## Appendix: Rates of a two-step oxide trap from the scatter of its capture times

### Problem

A model trap in SiO2 captures a carrier by the path

$$1\;\underset{b}{\overset{a}{\rightleftharpoons}}\;2'\;\overset{c}{\longrightarrow}\;2 .$$

Here $a$, $b$ and $c$ are positive, time-independent rates. The capture time $T$ runs from a start in state 1 to the first arrival in state 2. The low-field condition enters as the premise $a<c$.

The following values are made for the exercise and rounded as data are.

| Quantity | Value |
|---|---|
| Temperature $\Theta$ | 300 K |
| Number $N$ of independent capture times | 100000 |
| Sample mean $\tau$ | 47.8 ms |
| Sample variance divided by $\tau^2$, called $q$ | 0.927 |
| Calculated barrier difference $\Delta$ | 52 ± 5 meV |

The difference $\Delta$ is the barrier for $2'\to1$ minus the barrier for $2'\to2$. Both exits are assigned Arrhenius rates with the same prefactor. The uncertainty of $\Delta$ is one standard error, includes rounding, and is independent of the sampling errors. The temperature is taken as free of error. Find $a$, $b$, $c$ and their standard errors.

### Capture-time distribution and the bound

Let $\phi_1(s)$ and $\phi_{2'}(s)$ be the mean of $e^{-sT}$ for a start in 1 and in $2'$. Conditioning on the first jump gives

$$\phi_1=\frac{a}{a+s}\,\phi_{2'},\qquad \phi_{2'}=\frac{c+b\,\phi_1}{b+c+s}.$$

With $S=a+b+c$, elimination of $\phi_{2'}$ yields

$$\phi_1(s)=\frac{ac}{s^2+Ss+ac}.$$

Its expansion in $s$ gives the mean and the variance,

$$\tau=\frac{S}{ac},\qquad \mathrm{Var}\,T=\frac{S^2}{(ac)^2}-\frac{2}{ac}.$$

The squared coefficient of variation is therefore

$$q=1-2\kappa,\qquad \kappa=\frac{ac}{(a+b+c)^2}.$$

The distance from 1/2 is

$$q-\frac12=\frac{(a-c)^2+b^2+2b(a+c)}{2S^2}\ge 0 .$$

Since $\kappa>0$, it follows that $1/2\le q<1$ for positive $a$ and $c$ and $b\ge0$. Equality at 1/2 requires $b=0$ and $a=c$. A single-step defect has an exponential capture time and gives $q=1$.

Because $S\ge c$, one also has $\kappa\le a/c$. Hence $q\to1$ as $a/c\to0$, and the scatter alone gives the lower bound $a/c\ge(1-q)/2$. For the data this bound is 0.0365.

### Inversion

In the scaled time $u=T/\tau$ the transform becomes $1/(1+s+\kappa s^2)$. The distribution of $T$ thus depends on the two quantities $\tau$ and $\kappa$, and three rates require a third datum. The barrier difference supplies it:

$$\beta=\frac bc=e^{-\Delta/k_B\Theta},\qquad g=1+\beta .$$

From the definitions,

$$S=\frac{1}{\kappa\tau},\qquad a+gc=S,\qquad a\,(gc)=g\kappa S^2 .$$

So $a$ and $gc$ are the two roots of a quadratic equation with discriminant $S^2R^2$, where $R=\sqrt{1-4\kappa g}$. The premise $a<c$ implies $a<gc$ and assigns the smaller root to $a$:

$$a=\frac{1-R}{2\kappa\tau}=\frac{2g}{\tau(1+R)},\qquad c=\frac{1+R}{2\kappa g\tau},\qquad b=\beta c .$$

The data give $\kappa=$ 0.0365, $\beta=$ 0.134 and $R=$ 0.913. The resulting rates are

- $a=$ 24.8 s$^{-1}$,
- $b=$ 64.7 s$^{-1}$,
- $c=$ 484 s$^{-1}$.

The ratio $a/c=$ 0.0513 is below one tenth and agrees with the low-field premise.

The squared coefficient of variation $q$ is varied in the plot of the three inferred rates, with $\tau=$ 47.8 ms, $\Delta=$ 52 meV and $\Theta=$ 300 K held fixed; the vertical line marks the measured $q$. Toward $q=1$ the rates $b$ and $c$ rise steeply, whereas $a$ levels off.

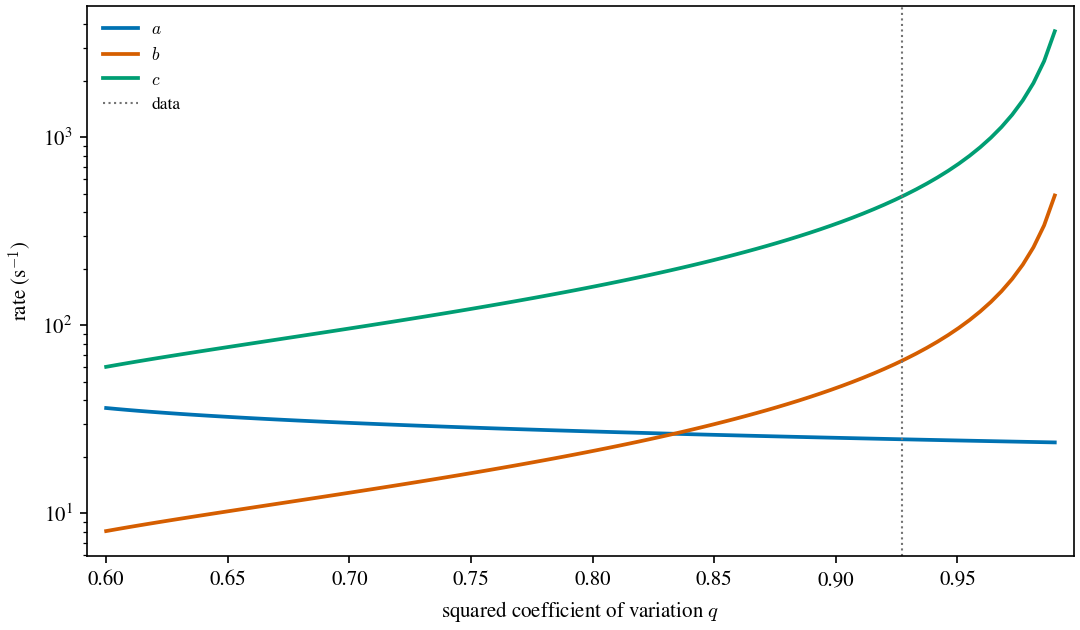

### Sampling errors of the mean and the scatter

The errors of $\tau$ and $\kappa$ come from the same $N$ times and are correlated. Expanding $1/(1+s+\kappa s^2)$ gives the moments $\mu_n=\langle u^n\rangle$:

$$\mu_1=1,\quad \mu_2=2(1-\kappa),\quad \mu_3=6(1-2\kappa),\quad \mu_4=24(1-3\kappa+\kappa^2).$$

Since $\kappa=1-\langle T^2\rangle/(2\langle T\rangle^2)$, the first-order errors are sample averages of

$$\delta\ln\tau:\; u-1,\qquad \delta\kappa:\; \psi=-\tfrac12(u^2-\mu_2)+\mu_2(u-1).$$

Averaging their squares and their product gives, to leading order in $1/N$,

$$N\,\mathrm{Var}(\ln\tau)=1-2\kappa,$$

$$N\,\mathrm{Var}(\kappa)=V=1-4\kappa+5\kappa^2-8\kappa^3,$$

$$N\,\mathrm{Cov}(\ln\tau,\kappa)=-\kappa(1-4\kappa).$$

Evaluated at the inferred $\kappa$, the standard error of $q$ is $2\sqrt{V/N}=$ 0.0059.

### Propagation to the rates

Define

$$A=\frac{1+R}{2R},\qquad B=\frac{1-R}{2R}.$$

Differentiating the inversion formulas, with $1-R^2=4\kappa g$, gives

$$\delta\ln a=-\delta\ln\tau+B\,\delta\ln\kappa+A\frac{\beta}{g}\,\delta\ln\beta,$$

$$\delta\ln c=-\delta\ln\tau-A\,\delta\ln\kappa-A\frac{\beta}{g}\,\delta\ln\beta,$$

$$\delta\ln b=-\delta\ln\tau-A\,\delta\ln\kappa+\Bigl(1-A\frac{\beta}{g}\Bigr)\delta\ln\beta .$$

Here $A=$ 1.05 and $B=$ 0.0474. A relative error in $\kappa$ therefore enters $c$ with a larger weight than it enters $a$.

The sampling parts of the variances are

$$\sigma_{a,\rm s}^2=\frac1N\left[1-2\kappa+\frac{B^2V}{\kappa^2}+2B(1-4\kappa)\right],$$

$$\sigma_{c,\rm s}^2=\sigma_{b,\rm s}^2=\frac1N\left[1-2\kappa+\frac{A^2V}{\kappa^2}-2A(1-4\kappa)\right].$$

The barrier error contributes through $\sigma_\beta=\sigma_\Delta/(k_B\Theta)=$ 0.193, the standard error of $\ln\beta$. Its contribution is $A\beta\sigma_\beta/g$ for $a$ and $c$, and $|1-A\beta/g|\,\sigma_\beta$ for $b$. Independence of the two sources lets their variances add.

### Result

The errors below are relative standard errors to first order.

| Rate | Value (s$^{-1}$) | Sampling (%) | Barrier (%) | Total (%) |
|---|---|---|---|---|
| $a$ | 24.8 | 0.50 | 2.4 | 2.4 |
| $b$ | 64.7 | 8.4 | 17 | 19 |
| $c$ | 484 | 8.4 | 2.4 | 8.7 |

For $a$ and $b$ the barrier error is the larger part; for $c$ it is the sampling error.

Rounding adds a bounded shift. The mean is rounded within ± 0.05 ms and $q$ within ± 0.0005. To first order this moves $\ln a$ by at most 0.14% and $\ln b$ and $\ln c$ by at most 0.82%. Each shift is below one fifth of the corresponding total standard error.

Inserted into the forward formulas, the inferred rates return a mean of 47.8 ms and a squared coefficient of variation of 0.927, in agreement with the data.